\paragraph{On the weights 1 and 2.}
In atomic units, with $g=2$, fixed nuclei $n$ of charge $Z_n$, $\mathbf r_{in}=\mathbf r_i-\mathbf r_n$ and $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, the Breit--Pauli spin--orbit operator is
\begin{equation}\label{eq:H}
H_{\rm SO}=\frac{\alpha^2}{2}\sum_{i,n}Z_n\frac{(\mathbf r_{in}\times\mathbf p_i)\cdot\mathbf s_i}{r_{in}^3}
-\frac{\alpha^2}{2}\sum_{i\ne j}\frac{(\mathbf r_{ij}\times\mathbf p_i)\cdot(\mathbf s_i+2\mathbf s_j)}{r_{ij}^3},
\end{equation}
where the second sum runs over ordered pairs. An electron moving in an electric field $\mathbf E$ has the energy $(\alpha^2/2)(\mathbf E\times\mathbf p_i)\cdot\mathbf s_i$, the $1/2$ being the Thomas factor. The nuclear fields give the first sum. The field $-\mathbf r_{ij}/r_{ij}^3$ of electron $j$ gives the spin-own-orbit part, with $\mathbf s_i$. By the Biot--Savart law, electron $i$ produces at electron $j$ the magnetic field $-\alpha^2\,\mathbf r_{ij}\times\mathbf p_i/r_{ij}^3$. Its scalar product with $\mathbf s_j$ is the spin-other-orbit part, which involves no motion of electron $j$ and hence no Thomas factor.

\paragraph{On the constant $A$.}
The first-order energy of a $^2\Pi$ state is $AM_LM_S$, with axial projections $M_L=\pm1$, $M_S=\pm1/2$ and $\Omega=|M_L+M_S|$. Model OH $X\,^2\Pi$ by one determinant of oxygen-centred orbitals, $1s^2\,2s^2\,2p_\sigma^2\,2p_\pi^3$, with nuclear charge $Z=8$ and a proton at distance $d$. The normalised radial functions of $2p$, $1s$ and $2s$ are
\begin{equation}
R=\frac{2\zeta^{5/2}}{\sqrt3}\,re^{-\zeta r},\qquad
U_1=2\beta^{3/2}e^{-\beta r},\qquad
U_2\propto\Bigl[1-\frac{(\beta+\zeta)r}{3}\Bigr]e^{-\zeta r},
\end{equation}
where the node makes $U_2$ orthogonal to $U_1$. The assumed values are $\zeta=2.4$, $\beta=7.5$ and $d=1.8$, so all numbers for OH below are the model's.

\paragraph{On dimensions.}
The energy scale of \eqref{eq:H} is $\alpha^2E_{\rm h}/2$, or 5.844 cm$^{-1}$. Shrinking all lengths by a factor $\lambda$ leaves $\mathbf r\times\mathbf p$ unchanged and multiplies both sums by $\lambda^3$. Since $\langle r^{-3}\rangle=\zeta^3/3$ for $2p$, we can write
\begin{equation}\label{eq:A}
A=-\frac{\alpha^2\zeta^3}{6}\,\bigl[Z+\eta(x)-\sigma(t)\bigr],\qquad x=2\zeta d,\quad t=\frac{\zeta}{\beta},
\end{equation}
with a dimensionless proton term $\eta$ and a two-electron screening $\sigma$.

\paragraph{On the sign and the spin sums.}
The filled configuration has zero spin--orbit energy, so a hole carries minus the energy of the missing electron in the field of the filled shells. For $a=RY_{11}$ and the Hermitian operator $w=(\mathbf r_{12}\times\mathbf p_1)_z/r_{12}^3$, define $D_b=\langle ab|w|ab\rangle$ and $X_b=\mathrm{Re}\,\langle ab|w|ba\rangle$. Filled shells carry neither spin density nor current, so the direct term is pure spin-own-orbit, $2D_b$ per spatial orbital $b$. In the exchange term, summing over the spin of $b$ turns both $\mathbf s_1$ and $\mathbf s_2$ into the spin of $a$. This gives the weight $1+2$ for each ordering of the pair:
\begin{equation}
A=-\frac{\alpha^2}{2}\Bigl[Z\langle r^{-3}\rangle+\langle r_{\rm H}^{-3}\rangle-\sum_b(2D_b-6X_b)\Bigr].
\end{equation}
Here $r_{\rm H}$ is the distance from the proton, about which $a$ also has unit axial angular momentum. Two thirds of the exchange term is spin-other-orbit.

\paragraph{On the integrals.}
By Gauss's law, a shell with $Q(r)$ electrons inside radius $r$ has $\sum_b2D_b=\langle Q/r^3\rangle$. For exchange, write $\Gamma=\sum_b b(1)b^*(2)$ as a function of $r_1$, $r_2$ and $q=\mathbf r_1\cdot\mathbf r_2=r_1r_2\cos\theta$. Then $\mathbf r_{12}\times\nabla_1\Gamma=(\mathbf r_1\times\mathbf r_2)(r_1^{-1}\partial_{r_1}+\partial_q)\Gamma$, and averaging over orientations gives
\begin{equation}
\sum_bX_b=\frac1{8\pi}\iint R(r_1)R(r_2)\,r_1r_2\,\frac{\sin^2\theta}{r_{12}^3}\,\bigl(r_1^{-1}\partial_{r_1}+\partial_q\bigr)\Gamma\,d^3r_1\,d^3r_2 .
\end{equation}
With $r_<$ and $r_>$ the smaller and larger radius, the Legendre expansion of $1/r_{12}$ yields the angular averages
\begin{equation}\label{eq:avg}
\overline{\sin^2\theta/r_{12}^3}=\frac{2}{3r_>^3},\qquad
\overline{\sin^2\theta\cos\theta/r_{12}^3}=\frac{2r_<}{5r_>^4}.
\end{equation}
An $s$ shell has $\Gamma=U(r_1)U(r_2)/4\pi$, so
\begin{equation}
X=\frac13\iint\frac{r_1^2r_2^3}{r_>^3}\,R(r_1)U'(r_1)R(r_2)U(r_2)\,dr_1\,dr_2 .
\end{equation}
The $p$ shell has $\Gamma=3qR(r_1)R(r_2)/(4\pi r_1r_2)$ and the direct term $6G$, where
\begin{equation}
G=\iint_{r_1>r_2}\frac{r_2^2}{r_1}R(r_1)^2R(r_2)^2\,dr_1\,dr_2=\frac{7}{64}\,\frac{\zeta^3}{3}.
\end{equation}
In its exchange integral $\partial_q$ gives $2G$ and the radial derivative, integrated by parts, gives $-3G/2$, so $\sum_bX_b=G/2$. Division by $\zeta^3/3$ gives the three parts of $\sigma$, each with the direct term first and exchange second:
\begin{equation}
\begin{aligned}
\sigma_{1s}&=\frac{2(1+4t)}{(1+t)^4}+\frac{60t^2}{(1+t)^6},\\
\sigma_{2s}&=\frac{7-22t+31t^2}{32(1-t+t^2)}+\frac{17-86t+77t^2}{64(1-t+t^2)},\\
\sigma_{2p}&=\frac{21}{32}-\frac{21}{64}.
\end{aligned}
\end{equation}

\paragraph{On the size of the core.}
Expansion gives
\begin{equation}
\sigma_{1s}=2+48t^2+O(t^3)\quad(t\to0),\qquad
\sigma_{1s}=\frac{8}{t^3}+\frac{30}{t^4}+O(t^{-5})\quad(t\to\infty).
\end{equation}
A point core screens two charges. At small $t$, penetration by the $2p$ electron removes $12t^2$, but exchange adds $60t^2$. The core therefore screens more than its own charge, up to the positive root of $t^4+6t^3+15t^2+16t=24$, which is $t=0.764$. The total $\sigma$ behaves as $45/16-99t/64$ at small $t$ and as $5/2+9/(64t)$ at large $t$. The model has $t=0.32$, below that root, with $\sigma_{1s}=2.663$, $\sigma_{2s}=0.073$ and $\sigma=3.064$.

Compared with the two charges that a point core screens, $\sigma_{1s}$ is larger for $0<t<0.764$ and smaller beyond, as the plot against $t=\zeta/\beta$ shows. Its direct part falls steadily from 2 as the $2p$ electron penetrates the core, so the excess comes entirely from the exchange part, which peaks at $t=1/2$. At the model's $t=0.32$ the direct part is 1.502 and exchange adds 1.161, which puts $\sigma_{1s}$ close to its maximum.

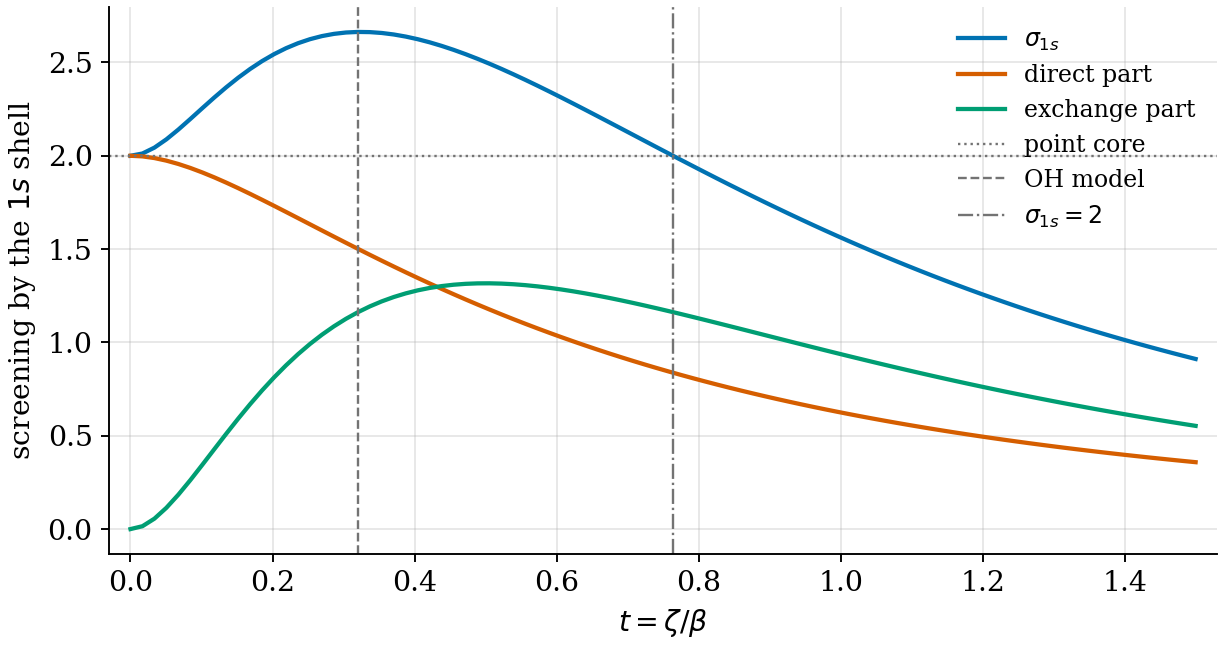

\paragraph{On the bond length.}
Because $|Y_{11}|^2\propto\sin^2\theta$, the first average in \eqref{eq:avg} gives $\langle r_{\rm H}^{-3}\rangle=\int R^2r^2\,dr/\max(r,d)^3$. Hence
\begin{equation}
\eta=\frac{24}{x^3}\Bigl[1-e^{-x}\Bigl(1+x+\frac{x^2}{2}+\frac{x^3}{8}\Bigr)\Bigr].
\end{equation}
For small $x$, $\eta=1-3x^2/10+O(x^3)$, and the nuclei merge into the charge $Z+1$. For large $x$, $\eta\simeq24/x^3-3e^{-x}$, so $\langle r_{\rm H}^{-3}\rangle\to d^{-3}$. The leading forms cross at $x=24^{1/3}$, or $d=0.60$ bohr. The model lies beyond this crossover, with $x=8.64$ and $\eta=0.0364$.

\paragraph{On the nuclear charge.}
Let $Z$ grow at fixed $d$, with $\beta=Z-\kappa_1$, $\zeta=(Z-\kappa_2)/2$ and constant $\kappa_1,\kappa_2$. Then $t\to1/2$, $\eta=O(Z^{-3})$ and
\begin{equation}
A=-\frac{\alpha^2Z^4}{48}\Bigl[1-\frac{3\kappa_2+\sigma(1/2)}{Z}+O(Z^{-2})\Bigr],\qquad\sigma(1/2)=2.85.
\end{equation}
The two-electron term grows as $Z^3$, the same order as the effect of screening on the orbital exponent. At the model's fixed exponents the two sums in \eqref{eq:H} cancel at $Z=\sigma-\eta=3.03$. Above this charge $A<0$, and $\Omega=3/2$ lies lower.

For OH, \eqref{eq:A} splits as follows.
\begin{center}
\begin{tabular}{lr}
Contribution & cm$^{-1}$\\ \hline
oxygen nucleus & $-215.4$\\
proton & $-1.0$\\
two-electron spin-own-orbit & $68.5$\\
spin-other-orbit & $14.0$\\ \hline
$A$ & $-133.9$
\end{tabular}
\end{center}
The two-electron terms cancel 38 percent of the nuclear terms.

\paragraph{On first-order theory.}
Place the $^2\Sigma^+$ state, with its hole in $2p_\sigma$, at an energy $\Delta$ above $^2\Pi$, and take the coupling among the $p$-hole states to be isotropic, $A\,\mathbf L\cdot\mathbf S$ with $A<0$. The $\Omega=3/2$ level lies at $A/2$. The $\Omega=1/2$ block has diagonal elements $-A/2$ and $\Delta$ and off-diagonal element $A/\sqrt2$. With its lower root $E_{1/2}$,
\begin{equation}
A_{\rm eff}=E_{3/2}-E_{1/2}=\frac{3A}{4}-\frac{\Delta}{2}+\frac12\sqrt{\Delta^2+A\Delta+\frac{9A^2}{4}} .
\end{equation}
For $\Delta\gg|A|$ this is $A+A^2/(2\Delta)$. For $\Delta\ll|A|$ it is $-2\Delta/3+4\Delta^2/(27|A|)$, so the interval then measures $\Delta$. The leading forms cross at $\Delta=3|A|/2$, or 201 cm$^{-1}$. An assumed $\Delta=4$ eV gives $A_{\rm eff}-A=0.28$ cm$^{-1}$.

\paragraph{On rotation.}
Add a rigid rotor $B(\mathbf J-\mathbf L-\mathbf S)^2$, with total angular momentum $\mathbf J$, reduced mass $\mu$ and $B=1/(2\mu d^2)$, and restrict it to the $^2\Pi$ states. For $k=J+1/2\ge2$, the matrix in the basis $\Omega=3/2,\,1/2$ is, up to a constant,
\begin{equation}
\begin{pmatrix}A/2+B(k^2-2)&-B\sqrt{k^2-1}\\-B\sqrt{k^2-1}&-A/2+Bk^2\end{pmatrix}.
\end{equation}
Its eigenvalues differ by $\delta=\sqrt{(A-2B)^2+4B^2(k^2-1)}$. For $2Bk\ll|A-2B|$, Hund's case (a), and for $2Bk\gg|A-2B|$, case (b), respectively,
\begin{equation}
\delta\simeq|A-2B|+\frac{2B^2(k^2-1)}{|A-2B|},\qquad
\delta\simeq2Bk+\frac{A(A-4B)}{4Bk}.
\end{equation}
The two terms under the root are equal at $k^2=1+(Y-2)^2/4$, where
\begin{equation}
Y=\frac AB=-\frac{\alpha^2\mu\,\zeta^3d^2}{3}\,(Z+\eta-\sigma).
\end{equation}
The nuclear mass, in electron masses, thus offsets the factor $\alpha^2$. Masses of 16 and 1 amu give $\alpha^2\mu=0.0914$, $B=19.7$ cm$^{-1}$ and $Y=-6.78$. The gap at $J=3/2$ is 186 cm$^{-1}$, and the model crosses from case (a) to case (b) between $J=7/2$ and $J=9/2$.